# Radical penetration depth in an O-ring slot

## Statement

Atoms that diffuse from a plasma into a narrow slot are lost on its walls, and a seal at the far end receives the remainder. The slot lies between two parallel walls at $y=\pm w/2$. It runs from its mouth at $z=0$ to the face of the seal at $z=H$, and it is uniform and unbounded in the third direction. The atoms have mass $M$, number density $n(y,z)$ and mean thermal speed $\bar v=\sqrt{8k_BT/(\pi M)}$ at temperature $T$. Angle brackets $\langle\cdot\rangle$ denote an average across the gap.

**Premises.**

1. The atoms are a dilute component of a gas at rest, at uniform pressure and temperature. Their flux is $-D\nabla n$ with a constant diffusion coefficient $D$.
2. The gas in the slot is a continuum. The transport mean free path, defined here as $\lambda=3D/\bar v$, satisfies $\lambda\ll w$, and in particular $\lambda<w/4$.
3. Atoms are neither created nor destroyed in the gas inside the slot, and their density is steady.
4. An atom that strikes a wall is lost with probability $\gamma$, and one that strikes the seal with probability $\gamma_s$. Both probabilities are independent of position, time and density, with $0<\gamma\ll1$ and $0\le\gamma_s\ll1$.
5. At a surface the velocity distribution of the atoms is a drifting Maxwellian, taken to first order in the drift velocity.
6. The density in the plane of the mouth has a prescribed uniform value $n_0$.

The species enters through $M$, $D$, $\gamma$ and $\gamma_s$, so the results apply to fluorine and oxygen atoms alike.

**Penetration depth.** If the wall loss is weak in the sense $\gamma\ll\lambda/w$, which is equivalent to $w\ll L$, the density away from the seal decays as $\exp(-z/L)$ with

$$L=\sqrt{\frac{2Dw}{\gamma\bar v}}. \tag{1}$$

Without that condition, the longest decay length $L_1$ of the slot obeys

$$L_1^2=L^2-\frac{Dw}{\bar v}+c\,w^2,\qquad \frac1{12}<c<\frac1{\pi^2}. \tag{2}$$

**Exposure of the seal.** Let $S$ be the gap-averaged flux of atoms striking the seal, divided by the flux that would strike the same surface at density $n_0$. If $w\ll L$, $H\gg L$ and $Hw^2\ll L^3$, then

$$S\simeq S_\infty=\frac{2}{1+\beta}\,e^{-H/L},\qquad \beta=\frac{\gamma_s\bar v}{4-2\gamma_s}\,\frac{L}{D}. \tag{3}$$

The slot thus reduces the exposure by $\exp(-H/L)$ times the end factor $2/(1+\beta)$, which equals 2 for a seal that consumes no atoms and decreases as the seal becomes more reactive.

## Proof

### Step 1. The condition at a surface

Let $v$ be the velocity component directed towards a surface, $u$ the drift velocity in that direction, and $s^2=k_BT/M$. By premise 5 the distribution of $v$ is

$$f(v)=\frac{n}{\sqrt{2\pi}\,s}\,e^{-v^2/2s^2}\left(1+\frac{uv}{s^2}\right).$$

The net flux towards the surface is the integral of $vf$ over all $v$, which is $j=nu$. The flux that strikes the surface is the same integral over positive $v$:

$$\Gamma=\int_0^\infty vf\,dv=\frac{ns}{\sqrt{2\pi}}+\frac{nu}{2}=\frac{n\bar v}{4}+\frac j2 . \tag{4}$$

A fraction $\gamma$ of the arriving atoms does not return, so $j=\gamma\Gamma$. Inserting (4) gives $j(1-\gamma/2)=\gamma n\bar v/4$. The net flux is therefore proportional to the density at the surface, $j=\kappa n$ on a wall and $j=\kappa_s n$ on the seal, with the loss velocities

$$\kappa=\frac{\gamma\bar v}{4-2\gamma},\qquad \kappa_s=\frac{\gamma_s\bar v}{4-2\gamma_s}. \tag{5}$$

Putting $j=\kappa_s n$ back into (4) gives the flux striking the seal,

$$\Gamma=\frac{n\bar v}{4-2\gamma_s}. \tag{6}$$

The coefficient of $n$ in (6) is a constant and cancels in the ratio that defines the exposure. Hence $S=\langle n\rangle_{z=H}/n_0$.

### Step 2. The boundary-value problem and its gap average

By premises 1 and 3 the diffusive flux has no divergence, so

$$\frac{\partial^2n}{\partial y^2}+\frac{\partial^2n}{\partial z^2}=0 . \tag{7}$$

At each surface the diffusive flux equals the net loss found in Step 1. Together with premise 6 this gives

$$\mp D\frac{\partial n}{\partial y}=\kappa n\ \ \text{at } y=\pm\frac w2,\qquad -D\frac{\partial n}{\partial z}=\kappa_sn\ \ \text{at } z=H,\qquad n=n_0\ \ \text{at } z=0. \tag{8}$$

The problem is symmetric under $y\to-y$, and $n$ is even in $y$. Integrating (7) across the gap and using the wall conditions yields

$$Dw\,\frac{d^2\langle n\rangle}{dz^2}=2\kappa\,n(w/2,z),$$

where the factor 2 counts the two walls. If the density at the wall is replaced by the gap average, this becomes $d^2\langle n\rangle/dz^2=\langle n\rangle/\ell^2$, with solutions $e^{\pm z/\ell}$ and

$$\ell^2=\frac{Dw}{2\kappa}=L^2\left(1-\frac\gamma2\right)=L^2-\frac{Dw}{\bar v}. \tag{9}$$

For $\gamma\ll1$ the length $\ell$ reduces to (1). The next steps solve (7) and (8) without the replacement and so bound the error that it makes.

### Step 3. Transverse modes

Introduce the coordinate $\eta=2y/w$ and the Biot number

$$B=\frac{\kappa w}{2D}=\frac{w^2}{4\ell^2}. \tag{10}$$

Consider the eigenvalue problem $Y''=-\xi^2Y$ on $0\le\eta\le1$, with the symmetry condition $Y'(0)=0$ and the wall condition $Y'(1)=-BY(1)$. Multiplying by $Y$ and integrating by parts gives

$$\xi^2\int_0^1Y^2\,d\eta=\int_0^1Y'^2\,d\eta+BY(1)^2,$$

so every eigenvalue $\xi^2$ is positive. The symmetry condition selects $Y=\cos\xi\eta$, and the wall condition becomes

$$\xi\tan\xi=B. \tag{11}$$

On each interval $(m-1)\pi<\xi<(m-\tfrac12)\pi$, with $m=1,2,\dots$, the left side rises monotonically from zero to infinity. Between these intervals it is negative. There is thus one root $\xi_m$ in each interval and no other positive root.

This is a regular Sturm–Liouville problem, so the functions $\cos\xi_m\eta$ are orthogonal and complete on $0\le\eta\le1$. The two integrals needed are

$$\int_0^1\cos\xi_m\eta\,d\eta=\frac{\sin\xi_m}{\xi_m},\qquad \int_0^1\cos^2\xi_m\eta\,d\eta=\frac{\xi_m+\sin\xi_m\cos\xi_m}{2\xi_m}.$$

Their ratio is the coefficient $a_m$ in the expansion of the uniform mouth profile:

$$1=\sum_{m=1}^\infty a_m\cos\xi_m\eta,\qquad a_m=\frac{2\sin\xi_m}{\xi_m+\sin\xi_m\cos\xi_m}.$$

The weight of mode $m$ in the gap average is $b_m=a_m\sin\xi_m/\xi_m$. Equation (11) implies $\sin^2\xi_m=B^2/(\xi_m^2+B^2)$ and $\sin\xi_m\cos\xi_m=B\xi_m/(\xi_m^2+B^2)$, so

$$b_m=\frac{2B^2}{\xi_m^2\,(\xi_m^2+B^2+B)},\qquad \sum_{m=1}^\infty b_m=1. \tag{12}$$

The sum rule is Parseval's identity for the constant function 1. All weights are positive. For $m\ge2$ we have $\xi_m>(m-1)\pi$ and hence $b_m<2B^2/[(m-1)\pi]^4$. With $\sum_{p\ge1}p^{-4}=\pi^4/90$ it follows that

$$0<1-b_1<\frac{B^2}{45}. \tag{13}$$

### Step 4. Dependence on depth

At each depth expand the density in the transverse modes:

$$n(y,z)=n_0\sum_{m=1}^\infty a_m\cos\left(\frac{2\xi_my}{w}\right)Z_m(z). \tag{14}$$

Multiply (7) by one mode and integrate across the gap. In the two integrations by parts the boundary terms cancel, because $n$ and the mode obey the same wall condition. The result is

$$Z_m''=\frac{Z_m}{L_m^2},\qquad L_m=\frac{w}{2\xi_m},$$

and the remaining conditions in (8) require $Z_m(0)=1$ and $-DZ_m'(H)=\kappa_sZ_m(H)$.

Write the general solution as a combination of $\cosh[(H-z)/L_m]$ and $\sinh[(H-z)/L_m]$. The condition at the seal fixes the ratio of the second coefficient to the first as $\beta_m=\kappa_sL_m/D$, and the condition at the mouth fixes the normalisation:

$$Z_m(z)=\frac{\cosh[(H-z)/L_m]+\beta_m\sinh[(H-z)/L_m]}{\cosh(H/L_m)+\beta_m\sinh(H/L_m)}. \tag{15}$$

In terms of exponentials,

$$Z_m(z)=e^{-z/L_m}\,\frac{1+\rho_me^{-2(H-z)/L_m}}{1+\rho_me^{-2H/L_m}},\qquad \rho_m=\frac{1-\beta_m}{1+\beta_m}. \tag{16}$$

Since $\beta_m\ge0$, we have $-1<\rho_m\le1$. For $\rho_m\ge0$ the numerator of the fraction in (16) is at most 2 and the denominator at least 1. For $\rho_m<0$ the numerator is positive and does not exceed the denominator. In both cases $0<Z_m\le2e^{-z/L_m}$.

Every mode with $m\ge2$ has $L_m<w/(2\pi)$. Averaging (14) across the gap and applying (13) to these modes gives

$$\frac{\langle n\rangle}{n_0}=b_1Z_1(z)+R(z),\qquad 0<R(z)<\frac{2B^2}{45}\,e^{-2\pi z/w}. \tag{17}$$

The higher modes therefore die out within a distance of order $w$ from the mouth. Beyond that region, and more than a few lengths $L_1$ before the seal, (16) and (17) show that the density is proportional to $\exp(-z/L_1)$.

### Step 5. The longest decay length

Write (11) for the first root as $\cot\xi_1=\xi_1/B$ and use the partial-fraction expansion of the cotangent,

$$\cot\xi=\frac1\xi-2\xi\sum_{p=1}^\infty\frac1{p^2\pi^2-\xi^2}.$$

After division by $\xi_1$ this gives

$$\frac1{\xi_1^2}=\frac1B+2\sum_{p=1}^\infty\frac1{p^2\pi^2-\xi_1^2}.$$

Multiply by $w^2/4$. The left side becomes $L_1^2$, and by (10) the first term on the right becomes $\ell^2$:

$$L_1^2=\ell^2+c\,w^2,\qquad c=\frac12\sum_{p=1}^\infty\frac1{p^2\pi^2-\xi_1^2}. \tag{18}$$

Each term of $c$ increases with $\xi_1$, which lies between 0 and $\pi/2$. At the lower end, $\sum p^{-2}=\pi^2/6$ gives $c=1/12$. At the upper end, the telescoping sum $\sum(p^2-\tfrac14)^{-1}=2$ gives $c=1/\pi^2$. Inserting (9) into (18) proves (2).

To compare $L_1$ with $L$, substitute $D/\bar v=\lambda/3$ into (1) and (2):

$$\frac{w^2}{L^2}=\frac{3\gamma w}{2\lambda},\qquad \frac{L_1^2}{L^2}=1+\delta,\qquad \delta=\left(c-\frac{\lambda}{3w}\right)\frac{w^2}{L^2}. \tag{19}$$

The first relation shows that $\gamma\ll\lambda/w$ and $w\ll L$ are the same condition. By premise 2, $\lambda/(3w)<1/12<c$, so

$$0<\delta<\frac{w^2}{\pi^2L^2}. \tag{20}$$

Thus $L_1/L\to1$ as $w/L\to0$, which proves (1).

The condition $\gamma\ll\lambda/w$ is stronger than $\gamma\ll1$. In the opposite case $\gamma\gg\lambda/w$ the Biot number is large, $\xi_1$ approaches $\pi/2$, and $L_1$ approaches $w/\pi$. Diffusion across the gap then sets the decay length, and $\gamma$ drops out of it.

### Step 6. The exposure of the seal

At $z=H$, equations (15) and (17) give $S=S_1+R(H)$, where

$$S_1=\frac{b_1}{\cosh(H/L_1)+\beta_1\sinh(H/L_1)}. \tag{21}$$

The denominator is less than $(1+\beta_1)e^{H/L_1}$, and $1/L_1<\pi/w$ because $\xi_1<\pi/2$. The share of the higher modes is therefore bounded by

$$\frac{R(H)}{S_1}<\frac{2B^2(1+\beta_1)}{45\,b_1}\,e^{-\pi H/w}, \tag{22}$$

which tends to zero for $H\gg L\gg w$. Next divide (21) by $S_\infty$, using the form (16) and noting that $\beta=\kappa_sL/D$:

$$\frac{S_1}{S_\infty}=b_1\cdot\frac{1+\beta}{1+\beta_1}\cdot\frac1{1+\rho_1e^{-2H/L_1}}\cdot\exp\left(\frac HL-\frac H{L_1}\right). \tag{23}$$

Each of the four factors tends to 1 under the stated conditions.

- The first differs from 1 by less than $B^2/45$, and (9) and (10) give $B=w^2/[(4-2\gamma)L^2]$, which is small for $w\ll L$.
- The second lies between $(1+\delta)^{-1/2}$ and 1, because $\beta_1=\beta\sqrt{1+\delta}$. By (20) it also tends to 1 for $w\ll L$.
- The third tends to 1 for $H\gg L$, because $|\rho_1|\le1$ and $L_1\simeq L$.
- The fourth has the positive exponent $(H/L)[1-(1+\delta)^{-1/2}]$. This is less than $H\delta/(2L)$ and hence, by (20), less than $Hw^2/(2\pi^2L^3)$, which is small for $Hw^2\ll L^3$.

This proves (3).

## Consequences

**End factor.** Eliminating $\bar v/D$ by means of (1) gives

$$\beta=\frac{\gamma_s}{(2-\gamma_s)\,\gamma}\,\frac wL .$$

A seal with the same loss probability as the walls has $\beta\simeq w/(2L)\ll1$ and an end factor close to 2. The end factor falls below 1 when $\beta>1$, that is, when $\gamma_s/\gamma$ exceeds about $2L/w$.

**Required depth.** Solving (3) for the depth at which the exposure has a target value $S_*$ gives

$$H_*=L\,\ln\frac{2}{(1+\beta)S_*}, \tag{24}$$

provided that $H_*$ meets the conditions of (3). Each further factor of ten in attenuation costs an extra depth $L\ln10$. Since $L\propto\sqrt{w/\gamma}$, dividing $\gamma$ by four doubles the penetration depth and halves the exponent in (3).

**Relaxation times.** Let the slot be empty at first, and let the mouth density be switched to $n_0$ at $t=0$. The difference between the density and its steady value obeys $\partial_tn=D\nabla^2n$, with the surface conditions of (8) and a zero value at the mouth. Its modes are $\cos(2\xi_my/w)\sin qz$, where $q$ is a positive root of $Dq\cos qH+\kappa_s\sin qH=0$. They decay at the rates $D(L_m^{-2}+q^2)$, all of which exceed $D/L_1^2$. The relaxation time of each mode is therefore shorter than

$$\tau=\frac{L_1^2}{D}\simeq\frac{2w}{\gamma\bar v}, \tag{25}$$

where the second form holds for $w\ll L$.

## Numerical illustration: oxygen atoms in a yttria-coated slot

A seasoning plasma maintains an oxygen-atom density $n_0$ = 10¹⁴ cm⁻³ at the mouth of a slot of width $w$ = 0.5 mm and depth $H$ = 20 mm. The temperature is 400 K and the atomic mass is 16 amu. The yttria coating is represented by a model wall with an assumed loss probability $\gamma$ = 0.001. The seal has an assumed $\gamma_s$ = 0.01, and the gas an assumed $D$ = 100 cm²/s. The results belong to this model and are not measured properties of yttria or of a seal material.

| Quantity | Equation | Value |
|---|---|---|
| Mean speed $\bar v$ | definition | 728 m/s |
| Ratio $\lambda/w$ | premise 2 | 0.0825 |
| Wall loss velocity $\kappa$ | (5) | 0.182 m/s |
| Seal loss velocity $\kappa_s$ | (5) | 1.83 m/s |
| Biot number $B$ | (10) | 0.00455 |
| Penetration depth $L$ | (1) | 3.707 mm |
| Longest decay length $L_1$ | (11), with $L_1=w/(2\xi_1)$ | 3.709 mm |
| Seal parameter $\beta$ | (3) | 0.678 |
| End factor $2/(1+\beta)$ | (3) | 1.19 |
| Bound $\tau$ on the relaxation times | (25) | 1.38 ms |

The three ratios that control (3) are $w/L$ = 0.135, $H/L$ = 5.39 and $Hw^2/L^3$ = 0.0981. The exponential $e^{-H/L}$ equals 0.00454, and with the end factor the exposure is $S_\infty$ = 0.00541. Equation (21) gives $S_1$ = 0.00543, which is larger by 0.25 percent. By (22) the higher modes add a relative amount below 4.1 × 10⁻⁶¹.

According to (6), the seal material would be struck by 1.83 × 10¹⁸ atoms per cm² and second at the mouth. At the bottom of the slot it is struck by 9.92 × 10¹⁵ atoms per cm² and second. A target exposure $S_*$ = 0.001 requires, by (24), a depth of 26.3 mm, and each further factor of ten requires another 8.54 mm.

If seasoning lowers the loss probability of the model wall to one quarter of its assumed value, with the other inputs unchanged, the penetration depth grows to 7.41 mm and $\beta$ to 1.36. The steady exposure of the seal at the original depth then rises to 0.0572, which is 10.6 times its former value.

How far can the exposure rise as the walls become less reactive? The plot shows $S_1$ from (21) and $S_\infty$ from (3) against $\gamma$, with $w$ = 0.5 mm, $H$ = 20 mm, $\gamma_s$ = 0.01 and the other inputs unchanged. The two agree and rise steeply with decreasing $\gamma$ while $H\gg L$, but once $L$ exceeds $H$ the approximation (3) falls too low and $S_1$ levels off at $1/(1+\kappa_sH/D)$ = 0.215, a limit set by the loss on the seal itself.

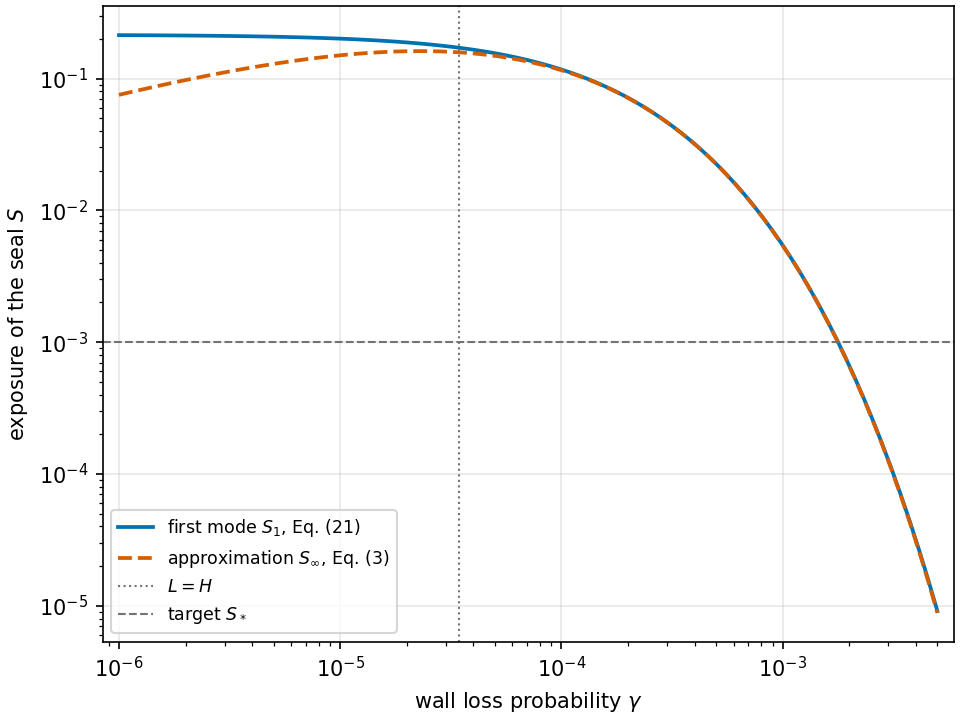

